# Prediction: an iron–nickel hydrogen loop with faster diffusion in nickel

Iron and nickel bars form a closed loop with junctions at 500 K and 700 K. Hydrogen gas at 1 bar touches the cold junction. The steady flow $I$, positive from cold to hot in iron, comes from a one-dimensional transport model with rough typical data and perfectly sealed sides. **Suppose the diffusivity of hydrogen in nickel were ten times larger at every temperature, with all else unchanged.**

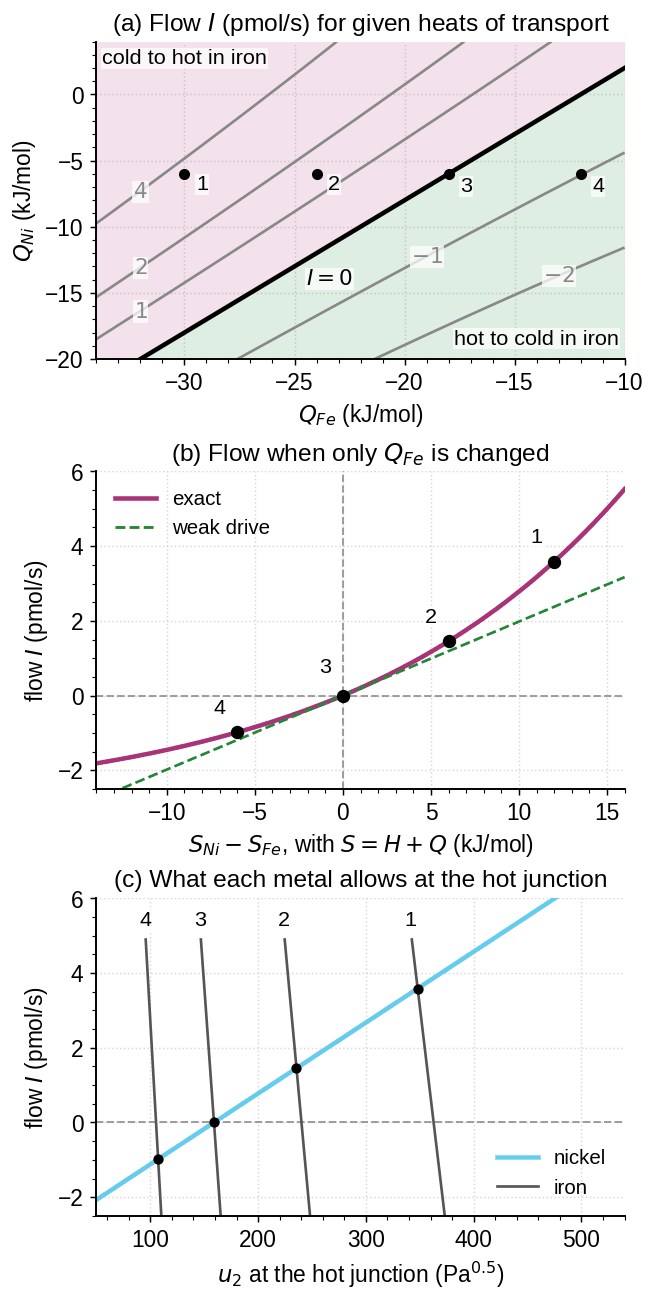

In panel (c), $u_2$ is the square root of the equivalent H₂ pressure at the hot junction. Each line shows the flow one bar permits at a given $u_2$; the loop runs where the two metals' lines cross.

**Predicted change.** The blue line should pivot about its crossing with $I=0$ and become ten times steeper. That crossing is nickel's no-flow state, set by its enthalpy of solution and heat of transport, not by its diffusivity. The iron lines stay put. So does point 3, and with it the black boundary in panel (a).

**Estimate for case 2.** The new crossing lies above the panel, but both lines are straight. Per pmol/s of flow, $u_2$ now rises by about 53 Pa$^{0.5}$ along the blue line; after the change it would rise by 5.3. Along iron line 2 it falls by about 3.2. Read the horizontal gap $\Delta u$ between these two lines at $I=0$. Then

$$I_{\rm new}\approx\frac{\Delta u}{5.3+3.2}.$$

This should give between 9 and 10 pmol/s, well short of ten times the present flow, because iron's resistance now matters.

The crossing also slides up line 2 to $u_2\approx210$ Pa$^{0.5}$. The equivalent pressure at the hot junction therefore *drops*, from 0.56 to about 0.44 bar, while the circulation grows more than sixfold.

**A further test.** The more an iron line leans, the smaller the gain. Point 1 should gain by the smallest factor and point 4 by the largest, leaving the curve in panel (b) steeper but less lopsided.